Borel sum of the 1/R expansion for the 2pπ states of H₂⁺: the atomic-limit assumption and its first correction

Conventions and premises

Atomic units (bohr, hartree) are used. One nonrelativistic electron moves in the field of two fixed protons a distance R apart, and the energy E includes their repulsion 1/R. The two states considered have angular momentum ±1 about the axis and dissociate into H(2p) + H⁺. The state πu is even under reflection in the midplane, the state πg is odd, and ΔE = E_g − E_u.

Long-range perturbation theory gives both states the same series Σ c_N R^(−N) for the electrostatic and induction energies, with real coefficients and c₀ = −1/8. Its Borel transform and its lateral Borel sums are

T(t) = Σ c_N t^N/N!,   S_σ = R ∫ e^(−Rt) T(t) dt.   (1)

The path runs from 0 to ∞, just below the positive axis for σ = +1 and just above it for σ = −1. Thus S_σ is the sum reached from the half plane σ Im R > 0, and for real R the two sums are complex conjugates.

Two premises are kept throughout. First, R is large, so that terms can be sorted by powers of e^(−R/2), called exponential orders, and within each order by powers of 1/R. Second, the series met below have lateral Borel sums, and summation commutes with matching solutions and with solving the resulting equations. The series of the ξ equation (6), which has no barrier, is taken to have a real sum.

The assumption examined is a third one, the atomic-limit assumption: every factor that multiplies an exponential in R may be replaced by its leading term for R → ∞.

Statement

(a) The lateral sums are complex and are therefore not eigenvalues. Through the second exponential order,

Im S_σ = σΛ,   E_u,g = S_σ ∓ ΔE/2 + (P − iσΛ),   (2)

where the upper sign belongs to πu, and P is real and of order R⁵e^(−R). The explicit second-order term cancels the imaginary part of S_σ. This holds with or without the atomic-limit assumption.

(b) With the assumption, the half gap and the imaginary part are

ΔE₀/2 = (1/8) R² e^(−R/2−2),   Λ₀ = (π/8) R⁴ e^(−R−4).   (3)

(c) Without it,

ΔE = ΔE₀ [1 + 6/R + O(R⁻²)],   Λ = Λ₀ [1 + 12/R + O(R⁻²)].   (4)

The relation Λ = 8π(ΔE/2)², which (3) satisfies, acquires no correction of relative order 1/R.

Proof

The proof keeps the terms of relative order 1/R, so that the four places where the assumption would remove them can be identified.

Step 1. Separation

Let d_a and d_b be the distances of the electron from the protons, ξ = (d_a + d_b)/R and η = (d_a − d_b)/R, and let φ be the azimuth. Define γ and r by

E = 1/R − 1/(2γ²),   r = R/γ.

With ψ = v(ξ) u(η) e^(±iφ)/√[(ξ² − 1)(1 − η²)], the Schrödinger equation separates into

u″ = [r²/4 − 2rβ/(1 − η²)] u,   (5)

v″ = [r²/4 − r(γ − β)/(ξ − 1) − r(γ + β)/(ξ + 1)] v.   (6)

Here β is the separation constant; u vanishes at η = ±1, and v vanishes at ξ = 1 and at infinity. Equation (5) describes a symmetric double well, and its eigenvalue β is real for real r.

Step 2. The wells

Near η = −1 put x = r(1 + η). Equation (5) becomes

d²u/dx² = [1/4 − β/x − β/(2r − x)] u,

with β/(2r − x) = β/(2r) + βx/(4r²) + …. The constant term is absorbed by the variable z = x√(1 − 2β/r), which gives Whittaker's equation

d²u/dz² = (1/4 − b/z) u,   b = β/√(1 − 2β/r).

The further terms change z and b by higher powers of 1/r. Inverting the relation between b and β gives a series

β = B(b, r) = b − b²/r + O(r⁻²).

The nodeless bound state of a single well has b = 1 and u = z e^(−z/2), for which ⟨1/z⟩ = 1/2 and ⟨z⟩ = 3. By first-order perturbation theory the term linear in x shifts β by −⟨z⟩/(4r²⟨1/z⟩) = −3/(2r²). Hence β = √(1 − 2β/r) − 3/(2r²) + O(r⁻³), and

B(1, r) = 1 − 1/r − 1/r² + O(r⁻³),   B′ = 1 − 2/r + O(r⁻²),   (7)

where B′ is ∂B/∂b at b = 1.

Equation (6) takes the same form with x = r(ξ − 1). Its Coulomb term is (γ − β)/x, and its second term is κ/(2r + x) with κ = γ + β, so the linear term has the opposite sign. The same two operations give, for the nodeless solution,

γ − β = 1 − κ/r + (3κ − κ²)/(2r²) + O(r⁻³).   (8)

Inserting β = B(1, r) yields γ = 2 − 4/r + 4/r² + O(r⁻³). Then R = γr gives

r = R/2 + 2 − 4/R + O(R⁻²).   (9)

Carried to all powers of 1/r, the choice b = 1 generates the long-range series. By the second premise, S_σ is the energy obtained from (8) when β is the lateral sum B_σ(1, r).

Step 3. The barrier

Between the wells write w = 1/(1 − η²) and u′/u = sr/2 + y₀ + y₁/r + …, with s = ±1. Equating powers of r in (5) gives

y₀ = −2sβw,   y₁ = 2βw′ − 4sβ²w².

Since the integral of w² is (ηw + artanh η)/2, and b = β + β²/r to this order,

ln u_s = s [rη/2 − 2b artanh η − 2β²ηw/r] + 2βw/r.

Reflection in the midplane exchanges u₊ and u₋. The eigenfunctions are therefore u₊ + εu₋, with ε = +1 for πu and ε = −1 for πg.

In the overlap region 1 ≪ x ≪ r,

artanh η = (1/2) ln[x/(2r)] + x/(4r) + …,   ηw = −r/(2x) + 1/4 + …,

and z = x(1 − b/r + …). The terms in 1/x belong to the asymptotic series of the Whittaker functions, and the rest of 2βw/r is common to both solutions. What remains of the square bracket is

z/2 − b ln z − r/2 + b ln(2r) − 3b²/(2r).

In the last term, b²/r comes from replacing ln x by ln z, and b²/(2r) comes from ηw. Up to a common factor, then,

u₊ ≈ Q^(1/2) z^(−b) e^(z/2),   u₋ ≈ Q^(−1/2) z^b e^(−z/2),

Q(b) = (2r)^(2b) exp[−r − 3b²/r + O(r⁻²)].

The tunnelling amplitude is its value at b = 1:

q = 4r² e^(−r) [1 − 3/r + O(r⁻²)].   (10)

Step 4. The cancellation

The solution of Whittaker's equation that vanishes at z = 0 obeys the connection formula

u ~ z^(−b) e^(z/2)/Γ(1 − b) + e^(iπσ(1−b)) z^b e^(−z/2)/Γ(1 + b).

Each term carries a series in 1/z that starts with 1 and is summed from the side σ Im z > 0. Because z is proportional to r at large r, this σ is the one in (1). Put b = 1 + δ and equate the ratio of the two coefficients to the ratio in u₊ + εu₋:

δ = −ε Q(1 + δ) e^(−iπσδ) Γ(1 − δ)/Γ(2 + δ).

One iteration gives

δ = −εq + q²(L − iπσ) + ….   (11)

Here L = ∂(ln Q)/∂b + 2C − 1, taken at b = 1, is real, and C is Euler's constant. The eigenvalue of (5) is

β = B_σ(1, r) + B′δ + (1/2)B″δ² + ….

Averaging over ε removes the first exponential order. In the second order q, L and the derivatives of B count as real, since the imaginary parts of their lateral sums are exponentially small and pass into a higher order. The explicit imaginary part is thus −σπB′q². Both eigenvalues are real, and so is their mean, which requires

Im B_σ(1, r) = σπB′q².   (12)

This argument uses the phase in the connection formula and the reality of β, and it leaves the prefactors of q and B′ unspecified. The cancellation is therefore independent of the atomic-limit assumption.

Step 5. From β to the energy

Add a small quantity Δβ to B(1, r) at fixed R. Then dr = −r dγ/γ, where γ may be set to 2 and κ to 3 in terms that already carry 1/r. Equations (7) and (8) give

dβ = Δβ − dγ/(2r),   dγ − dβ = −(dγ + dβ)/r − 3dγ/(2r).

Their solution is dγ = (1 − 4/r)Δβ. With dE = dγ/γ³ and γ⁻³ = (1 + 6/r)/8, the energy changes by JΔβ, where

J = (1/8)[1 + 2/r + O(r⁻²)].   (13)

The same factor converts the imaginary part (12) and the explicit term that is opposite to it. The first-order term of (11) also shifts r by a real amount of order rq. This changes q by an amount of order rq², which is real and enters P. Equation (2) follows, with

ΔE/2 = JB′q,   Λ = πJB′q².   (14)

Step 6. Where the assumption enters

The assumption is used four times in evaluating (14). It drops the term −3/r in the amplitude (10), it sets B′ = 1, it sets J = 1/8, and it replaces 4r²e^(−r) by R²e^(−R/2−2). The constant 2 in (9) survives in the exponent and supplies the factors e⁻² and e⁻⁴. These four replacements give (3).

Without the last replacement, (9) gives

4r²e^(−r) = R²e^(−R/2−2) (1 + 8/R)(1 + 4/R)

through relative order 1/R; the first bracket comes from r² and the second from the exponential. In the other three factors 1/r may be replaced by 2/R. The restored factors are:

Source | Factor in ΔE | Factor in Λ
Tunnelling amplitude, (10) | 1 − 6/R | 1 − 12/R
Response B′ of the well, (7) | 1 − 4/R | 1 − 4/R
Conversion to energy 8J, (13) | 1 + 4/R | 1 + 4/R
Relation of r to R, (9) | 1 + 12/R | 1 + 24/R
Product | 1 + 6/R | 1 + 12/R

This proves (4). The second and third rows cancel, so (14) gives

Λ/[8π(ΔE/2)²] = 1/(8JB′) = 1 + O(R⁻²),

which completes the proof of (c).

Consequence for the Borel transform

By (1), the difference S₊ − S₋ = 2iΛ is an integral that encloses the singularities of T on the positive axis counterclockwise. The factor e^(−R) in Λ places the first of them at t = 1. By the residue theorem, a term −k!/(1 − t)^(k+1) in T contributes πR^(k+1)e^(−R) to Λ. The two leading singular terms are therefore

T(t) ≈ −(e⁻⁴/8) [6/(1 − t)⁴ + 24/(1 − t)³].

The atomic-limit assumption keeps the fourth-order pole and omits the third-order pole at the same point. Together the two terms contribute

−(e⁻⁴/8) (N + 3)! [1 + 12/(N + 3)]

to c_N, so the correction 12/R in Λ appears as the correction 12/(N + 3) in this contribution to the coefficients.

Size of the correction

Equations (3) and (4) give the following values, with R in bohr and energies in hartree.

R | ΔE₀/2 | 6/R | Λ₀ | Λ₀(1 + 12/R) | 12/R
20 | 3.07 × 10⁻⁴ | 30 % | 2.37 × 10⁻⁶ | 3.80 × 10⁻⁶ | 60 %
30 | 4.66 × 10⁻⁶ | 20 % | 5.45 × 10⁻¹⁰ | 7.63 × 10⁻¹⁰ | 40 %
40 | 5.58 × 10⁻⁸ | 15 % | 7.82 × 10⁻¹⁴ | 1.02 × 10⁻¹³ | 30 %
60 | 5.70 × 10⁻¹² | 10 % | 8.16 × 10⁻²² | 9.79 × 10⁻²² | 20 %

The first correction to Λ equals the leading term at R = 12 bohr and falls to a tenth of it at R = 120 bohr. For these states the atomic-limit assumption therefore requires R ≫ 12 bohr.

The half gap can also be obtained from (5) and (6) without an expansion in 1/R. Diagonalising the η problem in associated Legendre functions and the ξ problem in polynomials times e^(−rξ/2) gives ΔE/2 = 6.25 × 10⁻⁸ hartree at R = 40 bohr. This is 1.12 times the value from (3), against the factor 1.15 from (4). The first correction reduces the error of the half gap from 11 % to 2.7 %.

Step 6 restored the factor 1 + 6/R in the gap, and the figure compares this factor with the ratio ΔE/ΔE₀ from the diagonalisation as R is varied. The numerical ratio stays above the value 1 of the atomic-limit assumption throughout the range shown. It lies below 1 + 6/R and approaches that curve as R grows, as expected for a remainder of order R⁻² in (4).

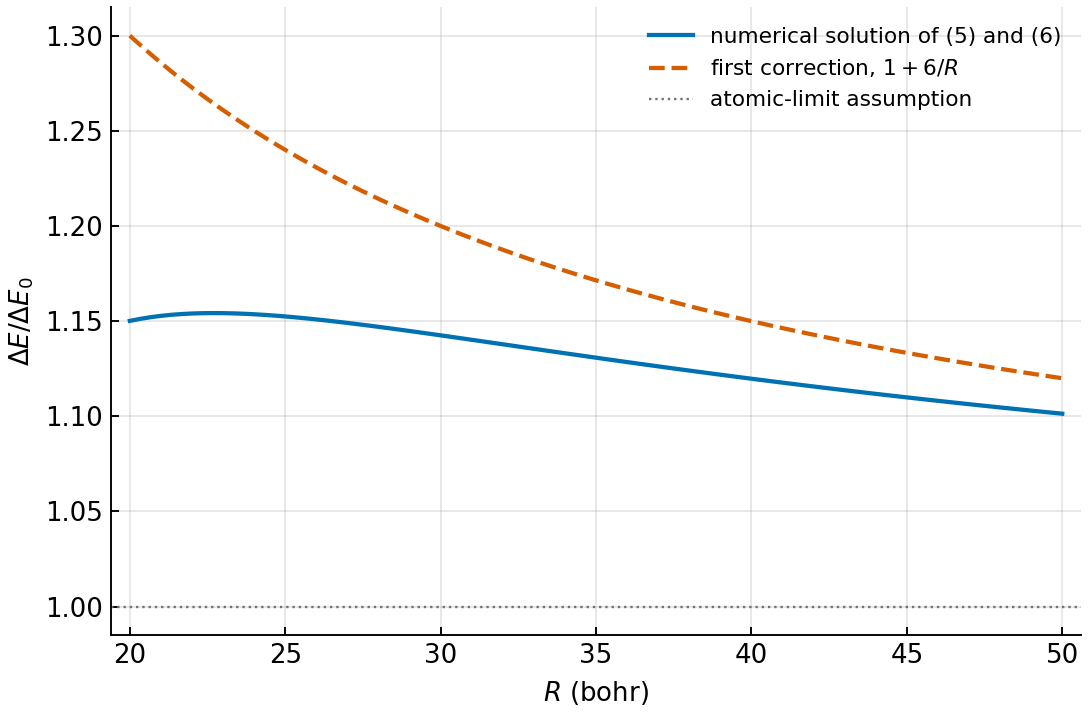

The correction to Λ cancels in the eigenvalues, because it occurs with opposite signs in S_σ and in the explicit second-order term of (2). The correction to the gap remains: it lowers πu and raises πg by (3/4)R e^(−R/2−2). At R = 40 bohr this shift is 8.37 × 10⁻⁹ hartree, which is 8.2 × 10⁴ times the corrected imaginary part Λ.